# Diagonal Born–Oppenheimer correction of a free atom

**To be shown.** For a free atom with nuclear mass $M$, electron mass $m$ and clamped-nucleus energy $E_{\rm BO}$, the diagonal correction is

$$E_{\rm D}=\frac{1}{2M}\Big\langle\Big(\sum_i\mathbf p_i\Big)^2\Big\rangle=-\frac mM\,E_{\rm BO}+\frac1M\sum_{i<j}\langle\mathbf p_i\cdot\mathbf p_j\rangle ,$$

and this is the sum of the normal and specific mass shifts to first order in $m/M$. The result is then evaluated for the 2s and 2p states of a model lithium atom.

## Premises and conventions

**P1.** The atom consists of a point nucleus of charge $Ze$ and $N$ electrons of charge $-e$. The motion is non-relativistic, the interaction is the Coulomb interaction, and there is no external field.

**P2.** The nuclear position $\mathbf R$ and the electron positions $\mathbf r_i$ refer to the laboratory frame. The momenta are $\mathbf P=-i\hbar\nabla_{\mathbf R}$ and $\mathbf p_i=-i\hbar\nabla_{\mathbf r_i}$, each derivative being taken with the other laboratory coordinates fixed. The total electronic momentum is $\boldsymbol\Pi=\sum_i\mathbf p_i$. The Hamiltonian is

$$H=\frac{\mathbf P^2}{2M}+H_e,\qquad H_e=\hat T+\hat V,\qquad \hat T=\sum_i\frac{\mathbf p_i^2}{2m},$$

$$\hat V=\frac{e^2}{4\pi\varepsilon_0}\left[-\sum_i\frac{Z}{|\mathbf r_i-\mathbf R|}+\sum_{i<j}\frac1{|\mathbf r_i-\mathbf r_j|}\right].$$

**P3.** The level $E_{\rm BO}$ is a discrete eigenvalue of $H_e$, separated from the rest of the spectrum. Its eigenfunctions form a single $LS$ term of definite parity under inversion through the nucleus. They are normalised and antisymmetric in the electrons.

Angle brackets denote integration over the electron coordinates and summation over their spins. The zero of energy is the state with all particles at rest and infinitely far apart. The hartree is $E_h$, the Rydberg energy is ${\rm Ry}=E_h/2$, and an energy quoted in cm⁻¹ is $E/hc$.

## Step 1. The clamped-nucleus state

The potential depends on the positions through $\boldsymbol\rho_i=\mathbf r_i-\mathbf R$, because $\mathbf r_i-\mathbf r_j=\boldsymbol\rho_i-\boldsymbol\rho_j$. Let $\psi$ be an eigenfunction of $H_e$ with the nucleus at the origin. With the nucleus at $\mathbf R$, the translated function

$$\phi(\mathbf r;\mathbf R)=\psi(\mathbf r_1-\mathbf R,\dots,\mathbf r_N-\mathbf R)\tag{1}$$

is an eigenfunction with the same eigenvalue. Hence $E_{\rm BO}$ does not depend on $\mathbf R$. Equation (1) also fixes the phase convention: no $\mathbf R$-dependent phase factor is attached to $\phi$.

## Step 2. The Born–Handy formula

The adiabatic approximation restricts the total wavefunction to the product $\Psi=\chi(\mathbf R)\,\phi(\mathbf r;\mathbf R)$. The nuclear momentum acts on both factors, and the product rule gives

$$\mathbf P^2(\chi\phi)=\phi\,\mathbf P^2\chi+2(\mathbf P\phi)\cdot(\mathbf P\chi)+\chi\,\mathbf P^2\phi .$$

Project $(H-E)\Psi=0$ on $\phi$, using $\langle\phi|\phi\rangle=1$ and $H_e\phi=E_{\rm BO}\phi$:

$$\left[\frac{\mathbf P^2}{2M}+\frac1M\langle\phi|\mathbf P\phi\rangle\cdot\mathbf P+E_{\rm BO}+E_{\rm D}\right]\chi=E\chi .\tag{2}$$

The term that is added to the clamped-nucleus energy is

$$E_{\rm D}=\frac{\langle\phi|\mathbf P^2\phi\rangle}{2M}=-\frac{\hbar^2}{2M}\langle\phi|\nabla_{\mathbf R}^2\phi\rangle .\tag{3}$$

This is the Born–Handy formula for the diagonal correction, written for one nucleus. By P2 the derivative is taken at fixed laboratory positions of the electrons.

## Step 3. Nuclear derivatives become electronic derivatives

In (1), $\mathbf R$ enters every argument with a minus sign. The chain rule gives

$$\nabla_{\mathbf R}\phi=-\sum_i\nabla_{\mathbf r_i}\phi,\qquad\text{that is,}\qquad \mathbf P\phi=-\boldsymbol\Pi\phi .\tag{4}$$

The operators $\mathbf P$ and $\boldsymbol\Pi$ act on different variables and commute. Applying (4) twice,

$$\mathbf P^2\phi=-\mathbf P\cdot\boldsymbol\Pi\phi=-\boldsymbol\Pi\cdot\mathbf P\phi=\boldsymbol\Pi^2\phi .$$

Insert this in (3) and shift the integration variables to $\boldsymbol\rho_i$:

$$E_{\rm D}=\frac{\langle\psi|\boldsymbol\Pi^2|\psi\rangle}{2M}.\tag{5}$$

Three consequences follow.

**(a) The correction is a positive constant.** The right side of (5) does not contain $\mathbf R$. Since $\boldsymbol\Pi$ is Hermitian, it equals $\|\boldsymbol\Pi\psi\|^2/2M$. It would vanish if $\boldsymbol\Pi\psi=0$, but such a function is unchanged by a common translation of all electrons and cannot be normalised. Therefore $E_{\rm D}>0$.

**(b) The first-derivative term vanishes, and degeneracy causes no mixing.** The operator $\boldsymbol\Pi$ is odd under inversion, and all components of the term have the same parity by P3. Every matrix element of $\boldsymbol\Pi$ within the term is therefore zero, including $\langle\phi|\mathbf P\phi\rangle=-\langle\boldsymbol\Pi\rangle$. The operator $\boldsymbol\Pi^2$ is a spin-free rotational scalar, so by the Wigner–Eckart theorem it is a multiple of the unit matrix within the term. The components are not coupled to each other, and any one of them may be used in (5).

**(c) The atom at rest has the energy $E_{\rm BO}+E_{\rm D}$.** By (4), the total momentum acts as $(\mathbf P+\boldsymbol\Pi)\chi\phi=\phi\,\mathbf P\chi$. Zero total momentum thus means constant $\chi$, and (2) reduces to $E=E_{\rm BO}+E_{\rm D}$.

## Step 4. One-electron and two-electron parts

Momenta of different electrons commute, and each pair occurs twice in the square of the sum:

$$\boldsymbol\Pi^2=\sum_i\mathbf p_i^2+2\sum_{i<j}\mathbf p_i\cdot\mathbf p_j .$$

The first sum is $2m\hat T$. With the abbreviations

$$T=\langle\hat T\rangle,\qquad K=\sum_{i<j}\langle\mathbf p_i\cdot\mathbf p_j\rangle ,$$

equation (5) becomes

$$E_{\rm D}=\frac mM\,T+\frac KM .\tag{6}$$

## Step 5. The virial theorem

Consider the scaled functions $\psi_\lambda=\lambda^{3N/2}\psi(\lambda\boldsymbol\rho_1,\dots,\lambda\boldsymbol\rho_N)$ with $\lambda>0$, which are normalised. The kinetic energy contains two derivatives, and the Coulomb energy is homogeneous of degree $-1$ in the coordinates. With $V=\langle\hat V\rangle$,

$$\langle\psi_\lambda|H_e|\psi_\lambda\rangle=\lambda^2T+\lambda V .$$

The energy expectation value is stationary at an eigenfunction, so its derivative with respect to $\lambda$ vanishes at $\lambda=1$. This gives $2T+V=0$. Together with $E_{\rm BO}=T+V$,

$$T=-E_{\rm BO}.\tag{7}$$

The argument uses stationarity under scaling and no other property of $\psi$. Equation (7) therefore also holds for a trial function whose scale has been optimised, with $E_{\rm BO}$ read as its variational energy.

Substituting (7) in (6) gives the required formula:

$$\boxed{\,E_{\rm D}=\frac{\langle\boldsymbol\Pi^2\rangle}{2M}=-\frac mM\,E_{\rm BO}+\frac1M\sum_{i<j}\langle\mathbf p_i\cdot\mathbf p_j\rangle\,}\tag{8}$$

## Step 6. Identification with the mass shifts

The centre of mass can be separated without the product approximation of Step 2. Let $M_t=M+Nm$, and take as coordinates

$$\mathbf R_c=\frac{M\mathbf R+m\sum_i\mathbf r_i}{M_t},\qquad\boldsymbol\rho_i=\mathbf r_i-\mathbf R ,$$

with conjugate momenta $\mathbf P_c$ and $\boldsymbol\pi_i$. The chain rule gives

$$\mathbf p_i=\frac m{M_t}\mathbf P_c+\boldsymbol\pi_i,\qquad \mathbf P=\frac M{M_t}\mathbf P_c-\sum_i\boldsymbol\pi_i .$$

Insert these in the kinetic energy. The electrons contribute the cross term $+\mathbf P_c\cdot\sum_i\boldsymbol\pi_i/M_t$, and the nucleus contributes the same term with a minus sign, so the two cancel. The coefficient of $\mathbf P_c^2$ is $(M+Nm)/2M_t^2=1/2M_t$. Hence

$$H=\frac{\mathbf P_c^2}{2M_t}+H_{\rm int},\qquad H_{\rm int}=\sum_i\frac{\boldsymbol\pi_i^2}{2m}+\hat V+\frac1{2M}\Big(\sum_i\boldsymbol\pi_i\Big)^2 .\tag{9}$$

On a function of the $\boldsymbol\rho_i$, the operator $\boldsymbol\pi_i$ acts as $\mathbf p_i$ does. The first two terms of $H_{\rm int}$ are therefore $H_e$, and the last is the perturbation $\boldsymbol\Pi^2/2M$.

The Cauchy–Schwarz inequality in momentum space gives $\boldsymbol\Pi^2\le N\sum_i\mathbf p_i^2$, so the perturbation is bounded by $N(m/M)\hat T$. For an isolated level of a Coulomb Hamiltonian, the Kato–Rellich theory of relatively bounded perturbations then provides a power series in $m/M$ with a non-zero radius of convergence. Its first-order term is the expectation value of the perturbation, which is (5). The internal energy is thus

$$E_{\rm int}=E_{\rm BO}+E_{\rm D}+O\big((m/M)^2\big).\tag{10}$$

To identify the two parts of (8), expand the square in (9) and introduce the reduced mass $\mu=mM/(m+M)$:

$$H_{\rm int}=\left[\sum_i\frac{\boldsymbol\pi_i^2}{2\mu}+\hat V\right]+\frac1M\sum_{i<j}\boldsymbol\pi_i\cdot\boldsymbol\pi_j .$$

**Normal mass shift.** This is defined as the change of energy caused by replacing $m$ with $\mu$. The substitution $\boldsymbol\rho_i=(m/\mu)\boldsymbol\rho_i'$ turns the bracket into $\mu/m$ times $H_e$ in the primed variables. Its eigenvalue is $(\mu/m)E_{\rm BO}$, and the shift is

$$\Big(\frac\mu m-1\Big)E_{\rm BO}=-\frac m{M+m}\,E_{\rm BO}=-\frac mM\,E_{\rm BO}+O\big((m/M)^2\big).\tag{11}$$

To first order this is the first term of (8).

**Specific mass shift.** This is defined as the change caused by the remaining operator, the mass polarisation $M^{-1}\sum_{i<j}\boldsymbol\pi_i\cdot\boldsymbol\pi_j$. To first order it is $K/M$, the second term of (8).

Under P1–P3, the diagonal correction is therefore the normal plus the specific mass shift to first order in $m/M$.

**One electron.** For $N=1$ there are no pairs, and $K=0$. Hydrogen 1s has $E_{\rm BO}=-{\rm Ry}$. With $M$ equal to the proton mass, $E_{\rm D}=(m/M)\,{\rm Ry}$, which is 59.76 cm⁻¹. Equation (11) before expansion gives ${\rm Ry}\,m/(M+m)$, or 59.73 cm⁻¹. The difference is ${\rm Ry}\,m^2/[M(M+m)]$, or 0.033 cm⁻¹, and is of second order as (10) requires.

## Step 7. The specific term for a single determinant

Let $\psi$ be a Slater determinant of orthonormal spin orbitals, with spatial parts $\varphi_k$ and spin projections $\sigma_k$. The Slater–Condon rule for a two-electron operator gives a direct and an exchange term for each occupied pair. Since $\mathbf p_1\cdot\mathbf p_2$ is a sum of products of one-electron operators, both terms factorise:

$$K=\sum_{k<n}\Big[\mathbf p_{kk}\cdot\mathbf p_{nn}-\delta_{\sigma_k\sigma_n}\,\mathbf p_{kn}\cdot\mathbf p_{nk}\Big],\qquad\mathbf p_{kn}=\langle\varphi_k|\mathbf p|\varphi_n\rangle .$$

Take orbitals of definite angular momentum $\ell$. They have definite parity, so $\mathbf p_{kk}=0$. Hermiticity gives $\mathbf p_{nk}=\mathbf p_{kn}^*$, and therefore

$$K=-\sum_{k<n}\delta_{\sigma_k\sigma_n}\,|\mathbf p_{kn}|^2\le0 .\tag{12}$$

The momentum is a vector operator of odd parity, so $\mathbf p_{kn}$ vanishes unless the two values of $\ell$ differ by one. The term of a pair in (12) is therefore zero unless its spins are parallel and its values of $\ell$ differ by one.

## Step 8. Numerical illustration: lithium 2s and 2p

### The model

Take $Z=N=3$ and the terms $1s^22s\;{}^2S$ and $1s^22p\;{}^2P$, each assumed to satisfy P3. As an assumed model, each term is represented by one determinant with two variational exponents. All lithium energies below are results of this model. Orbitals and integrals are written in atomic units, $\hbar=m=e^2/4\pi\varepsilon_0=1$, in which $K$ is measured in units of $mE_h$.

The normalised functions are

$$u=R_1(r)\,Y_{00},\quad R_1=2a^{3/2}e^{-ar};\qquad w=R_2(r)\,Y_{\ell0},\quad R_2=\frac2{\sqrt3}\,b^{5/2}\,r\,e^{-br},$$

with $\ell=0$ for 2s and $\ell=1$ for 2p. The core orbital $u$ is doubly occupied. The third electron occupies the orthogonalised orbital

$$v=\frac{w-\eta u}{\sqrt{1-\eta^2}},\qquad\eta=\langle u|w\rangle .$$

Put $g=a+b$ and $C=4a^{3/2}b^{5/2}/\sqrt3$, so that $R_1R_2=Cre^{-gr}$. The radial integrals follow from $\int_0^\infty r^ne^{-\gamma r}dr=n!/\gamma^{n+1}$. In particular, $\eta=6C/g^4$ for $\ell=0$, while $\eta=0$ for $\ell=1$ by angular orthogonality.

### Kinetic and nuclear-attraction energies

For $\hat t=-\tfrac12\nabla^2$ the matrix elements are

$$t_{uu}=\frac{a^2}2,\qquad t_{ww}=\frac{(2\ell+1)b^2}6\quad(\ell=0,1),\qquad t_{uw}=\frac{\eta\,a(2b-a)}6 .$$

Those of $1/r$, in the same order, are $a$, $b/2$ and $\eta g/3$. The value of $t_{uw}$ follows from $\hat tu=(a/r-a^2/2)u$. For either operator, denoted $o$,

$$o_{vv}=\frac{o_{ww}-2\eta\,o_{uw}+\eta^2o_{uu}}{1-\eta^2}.$$

Adding the two core electrons gives the kinetic energy and $U=\langle\sum_i1/r_i\rangle$:

$$T=a^2+\frac{(2\ell+1)b^2+\eta^2a(5a-4b)}{6(1-\eta^2)},\qquad U=2a+\frac{3b+2\eta^2(a-2b)}{6(1-\eta^2)} .\tag{13}$$

### Electron repulsion

Let $(f_1f_2|f_3f_4)$ denote the Coulomb integral between the densities $f_1f_2$ and $f_3f_4$. The density $u^2$ produces the spherical potential

$$\Phi(r)=\frac1r-\Big(a+\frac1r\Big)e^{-2ar}.$$

Integrating $\Phi$ against $u^2$, $w^2$ and $uw$ gives

$$F=(uu|uu)=\frac{5a}8,\qquad J=(uu|ww)=\frac b2-\frac{b^5(3a+b)}{2g^5},$$

$$G=(uu|uw)=\frac{\eta g}3-\frac{2C(6a+b)}{(3a+b)^4}\quad(\ell=0),$$

and $G=0$ for $\ell=1$. In the exchange integral $X_\ell=(uw|uw)$, the angular integration selects the multipole of order $\ell$ of $1/r_{12}$:

$$X_\ell=\frac{2C^2}{2\ell+1}\int_0^\infty dr\,r^{3+\ell}e^{-gr}\int_r^\infty ds\,s^{2-\ell}e^{-gs},$$

$$X_0=\frac{33C^2}{4g^7},\qquad X_1=\frac{7C^2}{4g^7}.$$

The valence electron repels both core electrons and exchanges with the one of parallel spin. The total repulsion is thus $W=F+2(uu|vv)-(uv|uv)$. Expanding $v$ gives

$$W=F+\frac{2J-X_\ell-2\eta G+\eta^2F}{1-\eta^2},\qquad V=-ZU+W .\tag{14}$$

### Optimisation

Write $b=xa$. At fixed $x$, changing $a$ is the scaling of Step 5, so (13) and (14) take the forms $T=a^2\,\mathcal T(x)$ and $V=a\,\mathcal V(x)$. Minimising $T+V$ with respect to $a$ gives

$$a=-\frac{\mathcal V(x)}{2\,\mathcal T(x)},\qquad E_{\rm BO}=-\frac{\mathcal V(x)^2}{4\,\mathcal T(x)}=-T .\tag{15}$$

The model therefore satisfies (7), and (8) applies to it. The remaining parameter $x$ is found for each term separately by minimising (15) numerically on $1/10\le x\le1/2$.

### The specific term

In $1s^22s$ all occupied orbitals have $\ell=0$, so (12) gives $K=0$ for this determinant.

In $1s^22p$ one pair contributes: the 2p electron and the core electron of parallel spin. For the orbital with $Y_{10}$, the $x$ and $y$ components of the matrix element vanish by axial symmetry. Since $\partial u/\partial z=-a\cos\theta\;u$ and $\langle Y_{10}|\cos\theta|Y_{00}\rangle=1/\sqrt3$,

$$\langle w|p_z|u\rangle=\frac{ia}{\sqrt3}\,\frac{6C}{g^4}=\frac{8i\,(ab)^{5/2}}{(a+b)^4}.$$

Equation (12) then gives

$$K({}^2P)=-\frac{64\,a^5b^5}{(a+b)^8}.\tag{16}$$

### Values

The given atomic masses are 7.016 amu for ⁷Li and 6.015 amu for ⁶Li. Masses are additive under P1, so the nuclear masses $M_7$ and $M_6$ are obtained by subtracting $3m$. For ⁷Li the ratio $m/M_7$ is 7.821 × 10⁻⁵, and $(m/M_7)E_h$ corresponds to 17.16 cm⁻¹. Equations (15), (16) and (8) give the following values, with the mass shifts referring to ⁷Li.

| Quantity | $1s^22s\;{}^2S$ | $1s^22p\;{}^2P$ |
|---|---|---|
| $x$ | 0.2372 | 0.1947 |
| $a$ (bohr⁻¹) | 2.686 | 2.686 |
| $b$ (bohr⁻¹) | 0.6373 | 0.5229 |
| $E_{\rm BO}$ ($E_h$) | -7.4179 | -7.3504 |
| $K$ ($mE_h$) | 0 | -0.0311 |
| Normal term $-(m/M)E_{\rm BO}$ (cm⁻¹) | 127.33 | 126.17 |
| Specific term $K/M$ (cm⁻¹) | 0 | -0.53 |
| $E_{\rm D}$ (cm⁻¹) | 127.33 | 125.63 |

Let $\Delta$ denote the value for ${}^2P$ minus that for ${}^2S$. The clamped-nucleus interval $\Delta E_{\rm BO}$ is 0.0675 $E_h$, and by (8) its correction is

$$\Delta E_{\rm D}=-\frac mM\Big(\Delta E_{\rm BO}-\frac{\Delta K}m\Big).\tag{17}$$

Here $\Delta E_{\rm BO}>0$ and $\Delta K<0$, so both terms lower the excitation energy. For ⁷Li the normal term contributes -1.16 cm⁻¹ and the specific term -0.53 cm⁻¹, for a total of -1.69 cm⁻¹. The magnitude of this total is 1.3 % of the correction to the ${}^2S$ level, so most of the diagonal correction cancels in the interval.

Step 8 gives the correction (17), which is plotted with its normal and specific terms against the nuclear mass $M$, with the model values $\Delta E_{\rm BO}$ = 0.0675 $E_h$ and $\Delta K$ = -0.0311 $mE_h$ held fixed. Both terms are negative and proportional to $1/M$, so the specific term supplies the same 32 % of the total at every mass. Of the two marked isotopes, the heavier ⁷Li has its excitation energy lowered less, by 0.28 cm⁻¹.

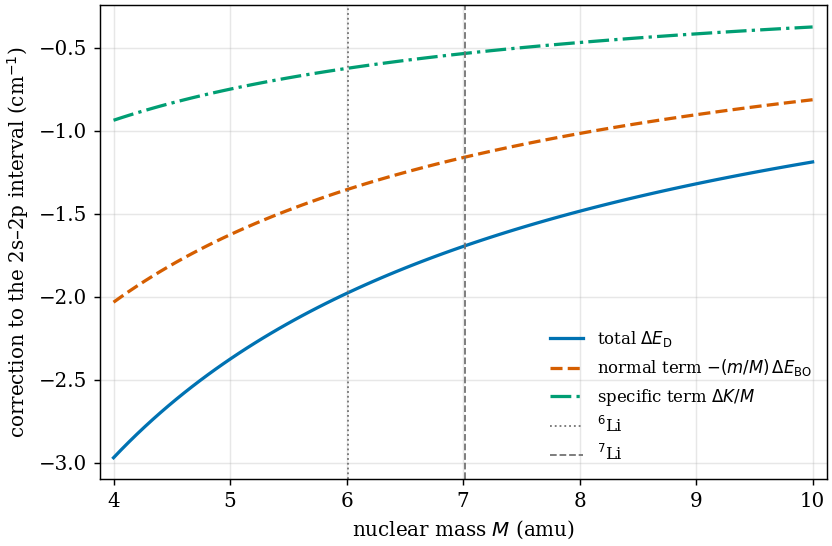

Since $\Delta E_{\rm BO}$ and $\Delta K$ do not depend on the nuclear mass, (17) also gives the difference between the 2s–2p transition frequencies of the two isotopes to first order in $m/M$:

$$\nu_7-\nu_6=\frac1h\Big(\frac m{M_6}-\frac m{M_7}\Big)\Big(\Delta E_{\rm BO}-\frac{\Delta K}m\Big).$$

In the model the ⁷Li line lies 8.45 GHz above the ⁶Li line. The normal mass shift supplies 5.78 GHz of this, and the specific mass shift, which comes from exchange between the 2p electron and the core, supplies 2.67 GHz.